# How a polishing head's stick-slip period responds to speed, pressure, stiffness and mass

**Question.** A 300 mm carrier on a flexible gimbal polishes an oxide-coated wafer while the platen turns slowly. The head sticks to the pad, is dragged along, breaks loose and sticks again. How does the period of this cycle change when one of the following is doubled and the rest is held?

1. the pad speed
2. the polishing pressure
3. the lateral stiffness of the gimbal
4. the moving mass of the head
5. the pressure again, but at a higher pad speed

## Model and starting values

Carrier and wafer move as one rigid mass $m$, held sideways by a linear gimbal spring of stiffness $k$ without damping. The pad passes below at one constant speed $V$. Let $x$ be the head's displacement from the unloaded position of the spring, positive in the direction of pad motion.

The wafer carries the whole load and the whole friction force. The maximum static force is $F_s$ and the kinetic force is $F_k$, with $0\le F_k<F_s$. Both are proportional to the pressure $p$ and independent of speed and of sticking time. Their difference is

$$F=F_s-F_k=\Delta\mu\,p\,\frac{\pi D^2}{4},$$

where $D$ is the wafer diameter and $\Delta\mu$ is the static minus the kinetic friction coefficient.

The starting conditions are $p$ = 20000 Pa and $V$ = 10 mm/s. The model parameters are assumed: $\Delta\mu$ = 0.05, $m$ = 20 kg and $k$ = 5 × 10⁵ N/m. They give $F$ = 70.7 N. All times below belong to this model.

## The period

**Slip.** The head breaks loose when $kx=F_s$, and at that moment it still moves at $V$. Measure its position from the point where the spring balances kinetic friction, $u=x-F_k/k$. Then

$$m\ddot u+ku=0,\qquad u(0)=\frac{F}{k},\qquad \dot u(0)=V.$$

With the phase $\theta=t\sqrt{k/m}$ and the dimensionless speed

$$r=\frac{V\sqrt{km}}{F},$$

the solution is $u=(F/k)(\cos\theta+r\sin\theta)$. The velocity of the head relative to the pad is

$$\dot u-V=-\frac{2F}{\sqrt{km}}\,\sin\frac{\theta}{2}\left(\cos\frac{\theta}{2}+r\sin\frac{\theta}{2}\right).$$

It is negative just after release, so kinetic friction keeps pulling the head forward. It first returns to zero when $\tan(\theta/2)=-1/r$, which means $\theta=\pi+2\arctan r$. The slip time is therefore

$$t_{\rm slip}=\sqrt{\frac{m}{k}}\,\bigl(\pi+2\arctan r\bigr).$$

**Stick.** At the end of slip the speed is again $V$, so energy conservation in $u$ requires $u=\pm F/k$. The plus sign would repeat the initial state, which takes a full phase of $2\pi$. Since $\theta<2\pi$, the head is at $u=-F/k$. The spring force there is $F_k-F=2F_k-F_s$, whose magnitude does not exceed $F_s$, so static friction can hold the head. The pad now carries it at speed $V$ from $-F/k$ to $+F/k$:

$$t_{\rm stick}=\frac{2F}{kV}.$$

**Sum.** The stick-slip period is

$$T=\frac{2F}{kV}+\sqrt{\frac{m}{k}}\left[\pi+2\arctan\frac{V\sqrt{km}}{F}\right]=\sqrt{\frac{m}{k}}\;G(r),\qquad G(r)=\frac{2}{r}+\pi+2\arctan r.$$

The starting state has $r$ = 0.447, a stick time of 28.3 ms, a slip time of 25.2 ms and a period of 53.5 ms.

## Prediction by reasoning

The derivative of $G$ shows how $G$ changes with $r$:

$$G'(r)=-\frac{2}{r^2}+\frac{2}{1+r^2}=-\frac{2}{r^2(1+r^2)}<0.$$

The first term comes from sticking and the second from slipping. The stick term is larger in magnitude, so $G$ falls as $r$ rises.

**1. Speed doubled: the period falls.** The spring is stretched over the same distance in half the time, which saves 14.1 ms of sticking. Slip becomes longer because $r$ doubles. As $\arctan$ is concave for positive arguments and starts at zero, $\arctan 2r<2\arctan r$. Slip thus gains less than $2\sqrt{m/k}\arctan r$ = 5.32 ms. The period must fall by between 8.82 ms and 14.1 ms.

**2. Pressure doubled: the period rises.** $F$ doubles, so sticking takes 28.3 ms longer. Slip becomes shorter because $r$ is halved, but it cannot drop below $\pi\sqrt{m/k}$. The rise lies between 23.0 ms and 28.3 ms. Since $V$ and $F$ enter $T$ through the ratio $V/F$, halving the speed would give the same new period.

**3. Stiffness doubled: the period falls by more than a factor $\sqrt2$.** The prefactor $\sqrt{m/k}$ supplies the factor $\sqrt2$, and $G$ also falls because $r$ grows. A lower limit follows from the parts: stick time is halved, while slip time shrinks by less than $\sqrt2$ because its phase grows. The new period lies between 31.9 ms and 37.8 ms.

**4. Mass doubled: the period rises by less than a factor $\sqrt2$.** Mass does not enter the stick time. The slip time grows by more than $\sqrt2$, because its phase grows too. The fall of $G$ caps the whole period at $\sqrt2$ times its old value. The new period lies between 63.9 ms and 75.6 ms.

**5. Pressure doubled at 100 mm/s: the period rises far less.** For positive $r$, $\arctan r=\pi/2-\arctan(1/r)$, so

$$G(r)-2\pi=2\left(\frac1r-\arctan\frac1r\right)=2\int_0^{1/r}\frac{s^2}{1+s^2}\,ds<\frac{2}{3r^3}.$$

The period therefore stays above $2\pi\sqrt{m/k}$ and exceeds it by less than $2\sqrt{m/k}/(3r^3)$. With $r$ = 2.24 after the pressure change, the rise must be below 0.377 ms. Sticking still takes twice as long, but the shorter slip cancels most of the gain.

## Prediction by calculation

Inserting each changed value into the formulas for $r$, $t_{\rm stick}$, $t_{\rm slip}$ and $T$ gives:

| State | $r$ | Stick (ms) | Slip (ms) | Period (ms) | Change (%) |
|---|---:|---:|---:|---:|---:|
| Start | 0.447 | 28.3 | 25.2 | 53.5 | – |
| 1. Speed doubled | 0.895 | 14.1 | 29.1 | 43.2 | −19.1 |
| 2. Pressure doubled | 0.224 | 56.5 | 22.7 | 79.2 | 48.1 |
| 3. Stiffness doubled | 0.633 | 14.1 | 19.1 | 33.2 | −37.8 |
| 4. Mass doubled | 0.633 | 28.3 | 38.2 | 66.5 | 24.3 |
| Fast pad, starting pressure | 4.47 | 2.83 | 37.0 | 39.8 | – |
| 5. Fast pad, pressure doubled | 2.24 | 5.65 | 34.4 | 40.1 | 0.732 |

Changes 1 to 4 refer to the starting state, and change 5 refers to the fast pad at the starting pressure. Every result has the predicted sign and lies inside its predicted bounds.

The two pressure steps show what $r$ decides. On the slow pad, doubling the pressure lengthens the period by 48.1 %. On the fast pad, the same step lengthens it by 0.732 %, although the stick time doubles in both cases. As $r$ grows, the period approaches $2\pi\sqrt{m/k}$, which contains stiffness and mass but neither pressure nor speed.

How does the effect of pressure on the period fade as the pad speeds up? The plot shows $T$ against $V$ at the starting pressure and at twice that pressure, with $m$ = 20 kg, $k$ = 5 × 10⁵ N/m, $\Delta\mu$ = 0.05 and $D$ = 300 mm held fixed. The two curves lie far apart on a slow pad, then fall and close up on the common limit of 39.7 ms.

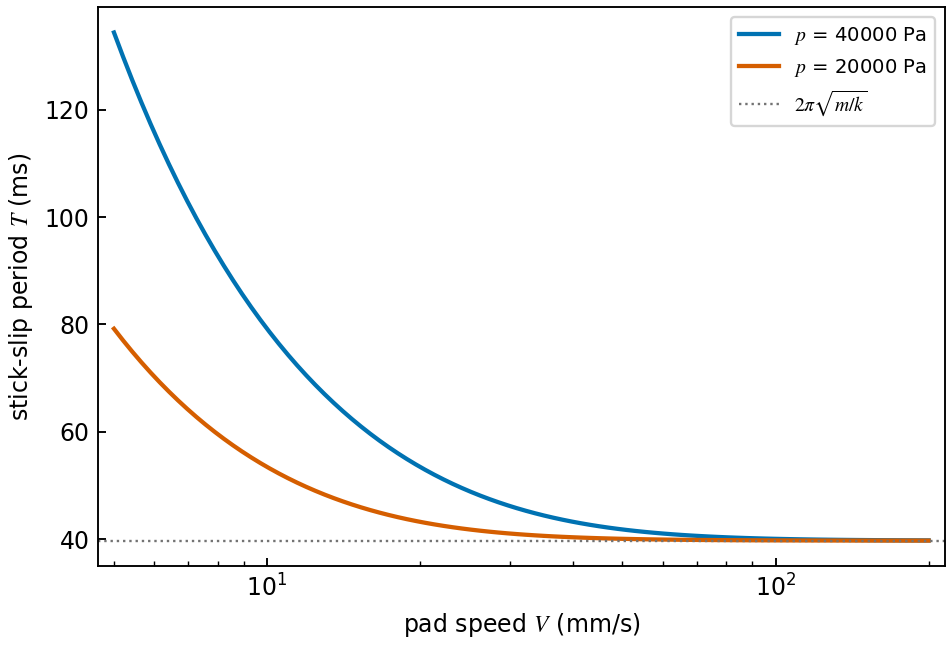

